# Capacitance of a BST film with a polarisation-gradient energy

A (Ba,Sr)TiO₃ (BST) film of thickness $h$ lies between two platinum electrodes. If its energy contains a term in the gradient of the polarisation, and the polarisation vanishes at the electrodes, the capacitance per area is

$$\frac{C}{A}=\frac{\varepsilon_0\varepsilon_r}{h+2\chi l\tanh(h/2l)},\qquad l^2=\frac{g\,\varepsilon_0\chi}{1+\chi},\qquad g=g_{11}-\frac{f_{11}^2}{c_{11}},$$

with $\varepsilon_r=1+\chi$. This page derives the result twice: from the local balance equations, and from an energy minimum written as a sum over modes.

## Model and conventions

The film fills $-h/2<z<h/2$, and all fields depend on $z$ alone. SI units are used, and a prime means $d/dz$.

- $P$ is the polarisation along $z$, $E$ the electric field, and $D=\varepsilon_0E+P$ the displacement.
- The film holds no free charge, so $D'=0$. The electrode at $z=-h/2$ carries the free charge $+D$ per area, the other one $-D$.
- The voltage is $V=\int_{-h/2}^{h/2}E\,dz$, and $C/A=D/V$.
- $S=u'$ is the strain along $z$, where $u$ is the displacement of the material. The lateral strains are held fixed by the substrate.
- The electrodes are equipotentials, and $P(\pm h/2)=0$.
- The top of the stack is free of traction.

The reference state is centrosymmetric and unpolarised. To second order in the fields, the energy density of the material is

$$W=\frac{P^2}{2\varepsilon_0\chi}+\frac{g_{11}}{2}P'^2+\frac{c_{11}}{2}S^2+f_{11}SP' .$$

Here $\chi>0$ is the susceptibility for uniform polarisation, $c_{11}>0$ the elastic stiffness, $g_{11}$ the gradient coefficient and $f_{11}$ the flexocoupling coefficient. Inversion symmetry forbids a term $PS$. Electrostriction, $P^2S$, is of third order and drops out of this linear theory, as does the Maxwell stress, which is quadratic in the field.

The flexoelectric term can also be written as $-f_{11}PS'$. The two forms differ by $f_{11}(PS)'$, whose integral over the film vanishes because $P=0$ at both electrodes.

The quadratic form in $S$ and $P'$ is taken to be positive, which requires $g_{11}c_{11}>f_{11}^2$. Then $g>0$, and $l$ is real.

## Derivation 1: local balance equations

**Step 1: stress.** The stress along $z$ is

$$T=\frac{\partial W}{\partial S}=c_{11}S+f_{11}P'.$$

Without body forces $T'=0$, and the traction-free top gives $T=0$ throughout the stack. Hence

$$S=-\frac{f_{11}}{c_{11}}P'.$$

The elastic constants of platinum do not enter, because the stress transmitted through the electrode is zero.

The same strain follows if both faces of the film are held at a fixed distance instead. In that case $\int S\,dz=0$. Since $\int P'\,dz=0$ as well, integrating the expression for $T$ over the film gives $Th=0$.

**Step 2: polarisation.** In equilibrium, the work $\int E\,\delta P\,dz$ done by the field equals the change of $\int W\,dz$ for every small $\delta P$ that vanishes at the electrodes. Integration by parts gives

$$E=\frac{\partial W}{\partial P}-\frac{d}{dz}\frac{\partial W}{\partial P'}=\frac{P}{\varepsilon_0\chi}-\left(g_{11}P'+f_{11}S\right)'.$$

Inserting the strain from step 1 turns the bracket into $gP'$ with $g=g_{11}-f_{11}^2/c_{11}$, so

$$E=\frac{P}{\varepsilon_0\chi}-gP''.$$

**Step 3: equation for $P$ alone.** With $E=(D-P)/\varepsilon_0$ this becomes

$$gP''-\frac{1+\chi}{\varepsilon_0\chi}P+\frac{D}{\varepsilon_0}=0.$$

Multiplication by $\varepsilon_0\chi/(1+\chi)$ gives

$$l^2P''-P+\frac{\chi}{1+\chi}D=0,\qquad l^2=\frac{g\varepsilon_0\chi}{1+\chi}.$$

**Step 4: profile.** The general solution is the constant $\chi D/(1+\chi)$ plus a combination of $\cosh(z/l)$ and $\sinh(z/l)$. The two conditions $P(\pm h/2)=0$ remove the odd part and fix the even part:

$$P(z)=\frac{\chi D}{1+\chi}\left[1-\frac{\cosh(z/l)}{\cosh(h/2l)}\right].$$

**Step 5: voltage.** The integral of the profile is

$$\int_{-h/2}^{h/2}P\,dz=\frac{\chi D}{1+\chi}\left[h-2l\tanh\frac{h}{2l}\right].$$

Therefore

$$V=\frac{1}{\varepsilon_0}\left(Dh-\int P\,dz\right)=\frac{D}{\varepsilon_0(1+\chi)}\left[h+2\chi l\tanh\frac{h}{2l}\right].$$

Division of $D$ by $V$ gives the stated capacitance.

## Derivation 2: energy minimum and mode sum

This route solves no differential equation and does not integrate the field. It finds the smallest energy at fixed electrode charge and reads the capacitance from it.

**Step 1: energy at fixed $D$.** The energy per area, including that of the electric field, is

$$U=\int_{-h/2}^{h/2}\left[\frac{(D-P)^2}{2\varepsilon_0}+W\right]dz.$$

**Step 2: minimum over the strain.** Completing the square gives

$$\frac{c_{11}}2S^2+f_{11}SP'+\frac{g_{11}}2P'^2=\frac{c_{11}}2\left(S+\frac{f_{11}}{c_{11}}P'\right)^2+\frac12\left(g_{11}-\frac{f_{11}^2}{c_{11}}\right)P'^2 .$$

The top of the stack is free to move, so $S(z)$ can take any form. The minimum makes the first square zero and leaves $gP'^2/2$.

**Step 3: modes.** A polarisation that vanishes at both electrodes and has finite gradient energy can be expanded in cosines and sines that vanish there. The sines, $\sin(2\pi mz/h)$ with $m=1,2,\dots$, have zero integral and so do not couple to $D$. They would add positive energy, so their amplitudes are zero at the minimum. What remains is

$$P=\sum_{n=0}^{\infty}a_n\cos k_nz,\qquad k_n=\frac{(2n+1)\pi}{h}.$$

The integrals needed are

$$\int\cos k_nz\,dz=\frac{2(-1)^n}{k_n},\qquad \int\cos^2k_nz\,dz=\int\sin^2k_nz\,dz=\frac h2,$$

all taken over the film. Different modes are orthogonal, and so are their derivatives. With $g=l^2(1+\chi)/(\varepsilon_0\chi)$ the energy becomes

$$U=\frac{D^2h}{2\varepsilon_0}-\frac{D}{\varepsilon_0}\sum_n\frac{2(-1)^n}{k_n}a_n+\frac h4\,\frac{1+\chi}{\varepsilon_0\chi}\sum_n(1+l^2k_n^2)\,a_n^2 .$$

**Step 4: minimum over the amplitudes.** Each amplitude appears in its own parabola, which opens upwards. Setting $\partial U/\partial a_n=0$ gives

$$a_n=\frac{\chi D}{1+\chi}\,\frac{4(-1)^n}{h\,k_n(1+l^2k_n^2)}.$$

At the minimum of a parabola the quadratic term cancels half of the linear term, so

$$U_{\min}=\frac{D^2}{2\varepsilon_0}\left[h-\frac{\chi}{1+\chi}\,\frac8h\sum_n\frac{1}{k_n^2(1+l^2k_n^2)}\right].$$

**Step 5: the sum.** Partial fractions give

$$\frac{1}{k_n^2(1+l^2k_n^2)}=\frac1{k_n^2}-\frac{1}{k_n^2+l^{-2}}.$$

The first part follows from $\sum_n(2n+1)^{-2}=\pi^2/8$. The second follows from the partial-fraction series of the hyperbolic tangent,

$$\tanh\frac{\pi x}{2}=\frac{4x}{\pi}\sum_{n=0}^\infty\frac{1}{(2n+1)^2+x^2},$$

taken at $x=h/(\pi l)$. Together,

$$\sum_n\frac{1}{k_n^2(1+l^2k_n^2)}=\frac{h^2}{8}-\frac{hl}{4}\tanh\frac{h}{2l}.$$

**Step 6: capacitance.** Adding the charge $dD$ per area at voltage $V$ costs the work $V\,dD$, so $V=dU_{\min}/dD$. Since $U_{\min}$ is proportional to $D^2$, this gives $A/C=V/D=2U_{\min}/D^2$, or

$$\frac AC=\frac1{\varepsilon_0}\left[h-\frac{\chi}{1+\chi}\left(h-2l\tanh\frac h{2l}\right)\right]=\frac{h+2\chi l\tanh(h/2l)}{\varepsilon_0(1+\chi)}.$$

This is the result of the first derivation.

## Reading the result

**Thick film.** For $h\gg l$ the hyperbolic tangent tends to 1, and

$$\frac AC\to\frac{h}{\varepsilon_0\varepsilon_r}+\frac{2\chi l}{\varepsilon_0\varepsilon_r}.$$

Plotted against $h$, the inverse capacitance approaches a straight line whose extrapolation to $h=0$ has a positive intercept. Since $1-\tanh(h/2l)=2/(e^{h/l}+1)$, the curve approaches the line exponentially.

**Thin film.** The intercept belongs to the extrapolated line. The curve itself passes through the origin: for $h\ll l$, $2l\tanh(h/2l)\to h$ and $C/A\to\varepsilon_0/h$. The electrodes then suppress the polarisation across the whole film.

The full capacitance has a plateau between two falling stretches, here plotted in units of $\varepsilon_0/l$ against $h/l$ for an assumed $\chi=$ 400. To the left of the plateau it follows $\varepsilon_0/h$, and to the right it approaches $\varepsilon_0\varepsilon_r/h$, the capacitance without gradient energy, from below.

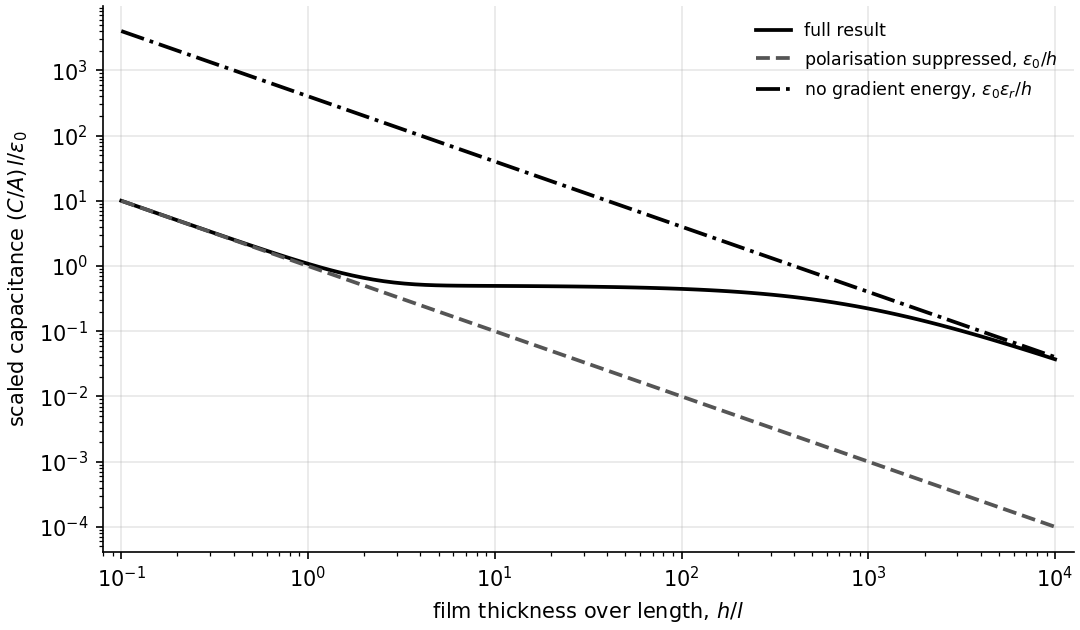

**Field at the electrodes.** Because $P=0$ there, $E(\pm h/2)=D/\varepsilon_0$. In the middle of a thick film $E\to D/(\varepsilon_0\varepsilon_r)$. The field at the electrode is larger by the factor $\varepsilon_r$, and the extra voltage across the two boundary regions produces the intercept.

**From a fitted line to $g$.** Let the thick-film line have slope $s$ and intercept $b$. Then

$$\varepsilon_r=\frac1{\varepsilon_0s},\qquad \chi=\varepsilon_r-1,\qquad l=\frac{b}{2\chi s},\qquad g=\frac{(1+\chi)\,l^2}{\varepsilon_0\chi}.$$

The line determines the combination $g_{11}-f_{11}^2/c_{11}$, not $g_{11}$ and $f_{11}$ separately.

## A model film in numbers

The following parameters are assumed for a model film, and the results belong to that model:

- $\chi=$ 400
- $g_{11}=$ 3 × 10⁻¹⁰ J m³ C⁻²
- $f_{11}=$ 5 V
- $c_{11}=$ 300 GPa

They give $g=$ 2.17 × 10⁻¹⁰ J m³ C⁻², $l=$ 0.0437 nm and $2\chi l=$ 35.0 nm. The large factor $2\chi$ turns a short length into a thickness comparable with that of the film.

| $h$ (nm) | $C/A$ (F m⁻²) | $\varepsilon_0\varepsilon_r/h$ (F m⁻²) |
|---|---|---|
| 20 | 0.0646 | 0.178 |
| 50 | 0.0418 | 0.0710 |
| 100 | 0.0263 | 0.0355 |

The line through the inverse capacitances of the two thicker films has the intercept 9.86 m² F⁻¹. With $f_{11}=0$ and the other parameters unchanged, the intercept would be 11.6 m² F⁻¹. Flexocoupling lowers it, because it lowers $g$.

In this example $l$ is smaller than an assumed lattice cell edge of 0.4 nm. The polarisation therefore does not vary slowly from cell to cell near the electrodes, and slow variation cannot justify stopping the gradient expansion at $P'^2$. The table gives the values of the continuum model as defined, not a prediction for a lattice.

## What each route assumes

**Both routes** use the same model:

- a static, laterally uniform, insulating film with fixed lateral strains;
- a continuum energy of second order, with no gradient terms beyond those in $W$;
- equipotential electrodes and $P=0$ at each of them;
- $\chi>0$, $c_{11}>0$ and $g_{11}c_{11}>f_{11}^2$.

The condition on $P$ is essential to the intercept. If $P'=0$ held at the electrodes instead, with $f_{11}=0$, the uniform solution $P=\chi D/(1+\chi)$ would satisfy the equation and both conditions. The capacitance would be $\varepsilon_0\varepsilon_r/h$, with zero intercept.

**Derivation 1** assumes that $P$ is smooth enough for the local equation with $P''$ to hold at each point. It uses stationarity of the energy, and it obtains the voltage from the field. It yields the profiles $P(z)$ and $E(z)$ directly.

**Derivation 2** assumes that equilibrium is the minimum of $U$ at fixed charge, and that $P$ has finite gradient energy. It needs the positive coefficients $1+l^2k_n^2$, and it obtains the voltage from the work of charging. It also yields a bound: all terms of the mode sum are positive, so stopping after finitely many modes overestimates $U_{\min}$ and underestimates $C$.